Leading electrostatic error of a charged-defect supercell

RESULT

Take a singly negative vacancy, q = −e, in a cubic silicon supercell of side L. The cell is repeated periodically and a uniform background neutralises it. Compared with the same vacancy alone in an infinite crystal, its electrostatic energy is

E_per − E_iso = −α q²/(8πε₀ε_r L) + (qQ − p²)/(6ε₀ε_r L³) + O(L⁻⁵)    (1)

with α = 2.83730 for a simple cubic array of cells. Here ρ(r) is the charge density of the defect, p = ∫ρ r d³r is its dipole moment and Q = ∫ρ r² d³r is its second moment. To leading order the computed energy is therefore too low, and the correction to add is +α q²/(8πε₀ε_r L). The sign of q drops out.

WHAT IS COMPARED

SI units are used, and ε stands for ε₀ε_r. The crystal is modelled as a uniform, isotropic, linear dielectric. The defect is a localised free charge ρ(r) with total charge q, and ρ does not change with L. The polarisation of the crystal enters through ε. The energy of a charge distribution in such a medium is half the integral of free charge times potential.

E_iso is the energy of ρ alone, with its potential vanishing at infinity. E_per is the energy per cell of the periodic array of copies of ρ plus the background density −q/L³. All other parts of the defect energy are taken to be equal in the two situations. The electron reservoir is referred to the same bulk level in both.

Each cell is neutral, so adding a constant to the potential leaves E_per unchanged. Both routes use this fact, in different ways.

ROUTE 1: PERIODIC POTENTIAL IN RECIPROCAL SPACE

Step 1. The pair function.
Measure positions in units of L, x = r/L. Let m and n run over all vectors with integer components, with lengths m and n. Define ψ(x) as the periodic function of zero mean with the Fourier coefficients 1/(πm²) for m ≠ 0:

ψ(x) = Σ_{m≠0} exp(2πi m·x)/(πm²)

Applying the Laplacian multiplies each coefficient by −4π²m², so

∇²ψ = −4π [Σ_n δ(x − n) − 1]    (2)

Hence qψ/(4πεL) is the potential of a periodic array of point charges q with its neutralising background. By superposition, the potential of the array of spread charges is an integral over ρ. It has zero mean, so the background contributes nothing to half the integral of charge times potential. This leaves

E_per = (1/(8πεL)) ∬ ρ(r) ρ(r′) ψ((r − r′)/L) d³r d³r′

For the isolated defect the same expression holds with 1/|x| in place of ψ(x). With w(x) = ψ(x) − 1/|x| the difference is

E_per − E_iso = (1/(8πεL)) ∬ ρ(r) ρ(r′) w((r − r′)/L) d³r d³r′    (3)

Step 2. A rapidly convergent form of ψ.
Write each coefficient as an integral and split it at t = 1:

1/(πm²) = ∫₀^∞ exp(−πm²t) dt = ∫₀¹ exp(−πm²t) dt + exp(−πm²)/(πm²)

The second part stays in reciprocal space. In the first part, add and subtract the m = 0 term, which equals 1, and apply the Poisson summation formula:

Σ_m exp(−πm²t + 2πi m·x) = t^(−3/2) Σ_n exp(−π|x − n|²/t)

For a distance d > 0 the substitution v = t^(−1/2) gives

∫₀¹ t^(−3/2) exp(−πd²/t) dt = 2 ∫₁^∞ exp(−πd²v²) dv = erfc(√π d)/d

Therefore

ψ(x) = Σ_{m≠0} exp(−πm²) exp(2πi m·x)/(πm²) + Σ_n erfc(√π|x − n|)/|x − n| − 1    (4)

Step 3. The value at the origin.
Subtracting 1/|x| from the n = 0 term of (4) leaves −erf(√π|x|)/|x|. This is smooth at the origin and tends to −2. So w(0) is finite. Calling it −α,

α = 3 − Σ_{n≠0} [exp(−πn²)/(πn²) + erfc(√π n)/n] = 2.83730    (5)

Step 4. The next order.
Near the origin w is smooth and has the symmetry of the cube. Inversion removes odd powers of x, and cubic symmetry makes the quadratic term proportional to x². By (2), and because the delta function at the origin is cancelled by that of 1/|x|, ∇²w = 4π there. Since ∇²x² = 6,

w(x) = −α + (2π/3)x² + O(x⁴)

Step 5. Insert into (3).
The constant gives −αq²/(8πεL). The quadratic term needs

∬ ρ(r) ρ(r′) |r − r′|² d³r d³r′ = 2(qQ − p²)

and gives (2π/3) · 2(qQ − p²)/(8πεL³) = (qQ − p²)/(6εL³). The quartic terms carry L⁻⁵. This is result (1).

ROUTE 2: NEUTRAL CUBES IN REAL SPACE

This route starts from Coulomb's law for a finite block of cells and lets the block grow. It uses no Fourier series.

Step 1. Neutral building blocks.
Since q ≠ 0, the origin can be placed at the centre of charge, where p = 0. Centre a cube of side L there. Its charge density is ρ_c = ρ − q/L³, and its total charge and dipole moment vanish. Let u(r) be the potential of this one cube. Build a block of (2N + 1)³ such cubes, with the home cell in the middle, and let φ be the total potential.

Split φ into the potential of the home defect charge alone and the rest, φ′. The first part, acting on ρ, gives E_iso. With φ̄ the mean of the total φ over the home cell, as N → ∞,

E_per − E_iso = ½ ∫ ρ φ′ d³r − ½ q φ̄    (6)

The last term is the energy of the home background in the total potential.

Step 2. The mean potential.
The home cell receives u(r − nL) from the cube at nL. Adding these contributions over the home cell is the same as integrating u once over the whole block:

L³ φ̄ = ∫_block u d³r

Outside its own cube, u contains only multipoles of order l = 2 and higher. Between a large sphere and the surface of the block, the l = 2 and l = 3 parts integrate to zero by cubic symmetry. The parts with l ≥ 4 fall at least as r⁻⁵, so their integral vanishes as N → ∞. The block may thus be replaced by a large ball.

Inside the ball use ∇²r² = 6, ∇²u = −ρ_c/ε and Green's second identity. The surface terms contain the averages of u and ∂u/∂r over a sphere, which vanish for l ≥ 2. Hence

∫ u d³r = −(1/(6ε)) ∫ ρ_c r² d³r

The integral of r² over a cube of side L is L⁵/4, so ∫ρ_c r² d³r = Q − qL²/4 and

φ̄ = q/(24εL) − Q/(6εL³)    (7)

Step 3. The potential acting on the defect.
First treat the other defects as point charges. Define

S_N = sum of 1/n over integer vectors n ≠ 0 with every component between −N and N
J = ∫ d³x/|x| over the unit cube centred at the origin

All the backgrounds in the block join into one uniform cube of side (2N + 1)L. By scaling, the integral of 1/|x| over a cube of side 2N + 1 is (2N + 1)²J. At the origin the point charges and backgrounds together give

φ′(0) = (q/(4πεL)) [S_N − (2N + 1)²J]

Away from the origin, cubic symmetry removes the linear term and makes the quadratic term isotropic. Poisson's equation in the home background, ∇²φ′ = q/(εL³), fixes that term as qr²/(6εL³). The following term is of order r⁴/L⁵.

Now restore the shape of the other defects. Their dipoles are zero. Their quadrupole potentials cancel at the origin when summed over cubic shells, and inversion removes the linear term, so what remains is of order r²/L⁵. Octupoles cancel at the origin by inversion, and their field couples to p = 0. Hexadecapoles give order L⁻⁵ at the origin. The shape of the other defects therefore changes the energy at order L⁻⁵. Collecting terms,

½ ∫ ρ φ′ d³r = (q²/(8πεL)) [S_N − (2N + 1)²J] + qQ/(12εL³) + O(L⁻⁵)    (8)

Step 4. The cube integral.
The identity ∇·(x/(2|x|)) = 1/|x| turns J into an integral over the six faces. The flux through the small sphere cut out around the origin vanishes with its radius. After the face coordinates are scaled by one half,

J = 3 ∫₀¹ ∫₀¹ dy dz/√(1 + y² + z²)

The z integral is arsinh(1/√(1 + y²)). Integration by parts in y then gives

J/3 = arsinh(1/√2) + ∫₀¹ y² dy/[(1 + y²)√(2 + y²)]

Writing y² = (1 + y²) − 1 splits the last integral into arsinh(1/√2) minus arctan(1/√3), and arctan(1/√3) = π/6. Since 2 arsinh(1/√2) = ln(2 + √3),

J = 3 ln(2 + √3) − π/2 = 2.38008

Step 5. Assemble.
Insert (7) and (8) into (6). The part q/(24εL) of φ̄ contributes −q²/(48εL), which is −(π/6)q²/(8πεL). The two second-moment contributions are equal and add up to qQ/(6εL³). This reproduces (1) at p = 0, with

α = lim A_N for N → ∞,  A_N = π/6 + (2N + 1)²J − S_N    (9)

The combination qQ − p² does not change when the origin is shifted, so the result holds for any origin.

The limit exists because a point charge in its own uniform cube has no multipole below l = 4. A cube at distance n adds a term of order n⁻⁵ at the origin. The number of cubes in a shell grows as n², so the part left out beyond N is of order N⁻². The sequence gives

A_1 = 2.84021
A_3 = 2.83782
A_10 = 2.83736

The last entry agrees with (5) to within one part in ten thousand.

NUMBERS FOR THE VACANCY CELL

A perfect cell of 64 atoms is a 2 × 2 × 2 stack of conventional diamond-structure cubes with eight sites each. The vacancy leaves one site empty. The edge of the conventional cube is assumed to be 0.54 nm, so L = 1.08 nm. The static dielectric constant is the compiled value 11.7 at 300 K (Ioffe Institute). The leading error α q²/(8πεL) of this model is then:

64 sites, L = 1.08 nm: 0.162 eV
216 sites, L = 1.62 nm: 0.108 eV
512 sites, L = 2.16 nm: 0.0808 eV

The next term needs a shape for the charge. Assume a Gaussian ρ with standard deviation σ = 0.15 nm along each axis. Then p = 0 and Q = 3qσ², so the second term of (1) is +q²σ²/(2εL³). In the smallest cell it is 0.0138 eV. It has the opposite sign to the leading term, and the two together put the periodic energy 0.148 eV below the isolated one.

The leading term is a straight line through zero in 1/L, and the second term bends the energy difference upwards from it, most strongly for the smallest of the three marked cells. The figure shows E_per − E_iso against 1/L, from the leading term alone and from both terms of (1), with ε_r = 11.7 and the Gaussian width σ = 0.15 nm held fixed.

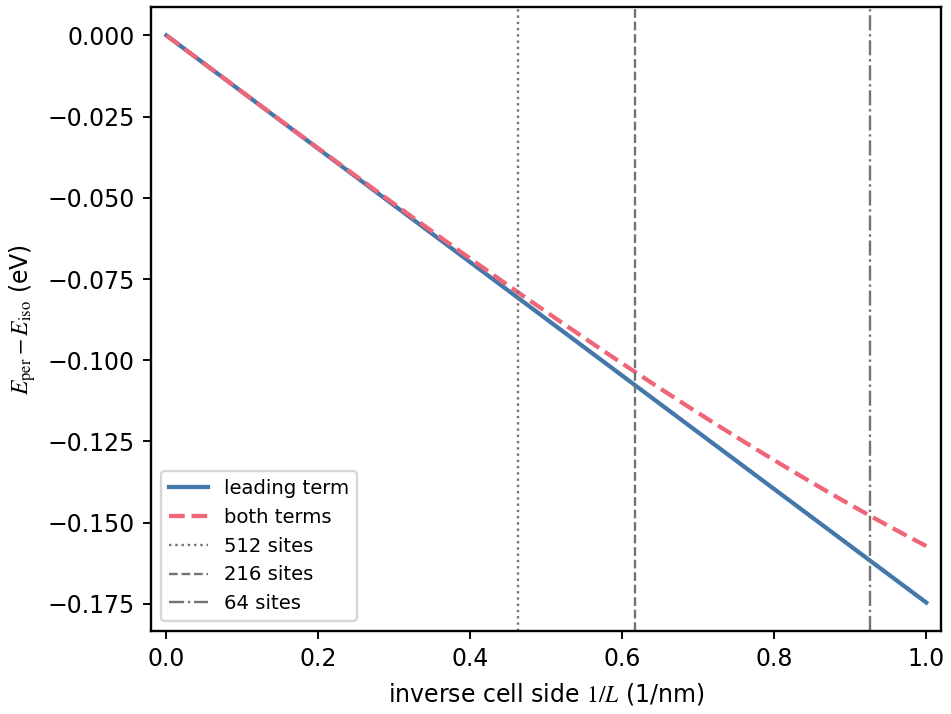

Consequence for the charge-transition level.
The level between the neutral and the singly negative vacancy is the Fermi energy at which their formation energies are equal. Measured from the valence-band edge, it equals the formation energy of the negative state, taken with the Fermi energy at that edge, minus that of the neutral state. The neutral state has no 1/L term. To leading order, the uncorrected level therefore lies too low by the full error of the negative state. In the smallest cell this is 14.4 percent of the compiled band gap of 1.12 eV at 300 K (Wing 2021).

Removing the 1/L term with two cells.
Let b = (qQ − p²)/(6ε). From (1), cells of side L and 2L give

2E_per(2L) − E_per(L) = E_iso − 3b/(4L³) + O(L⁻⁵)

The leading error cancels without a value for ε_r. The two cells of this pair have 64 and 512 sites.

WHAT EACH ROUTE ASSUMES

Both routes assume:
– a uniform, isotropic, linear dielectric, including the region of the defect itself;
– a localised charge density that is the same in every cell size and small in extent compared with L;
– a simple cubic array of cells with a uniform background;
– equal non-electrostatic energies in the periodic and the isolated case.

Route 1 also assumes periodic boundary conditions from the start. The potential is the periodic solution of Poisson's equation, and its mean is set to zero. The crystal has no surface, and the origin is arbitrary. The mathematical input is the Poisson summation formula.

Route 2 also assumes that the infinite crystal is the limit of a growing cubic block made of whole neutral cells. The mean potential is calculated from Coulomb's law, and its contribution is kept in the energy. The origin is the centre of charge, which requires q ≠ 0. The mathematical input is the multipole expansion, Green's identity and cubic symmetry.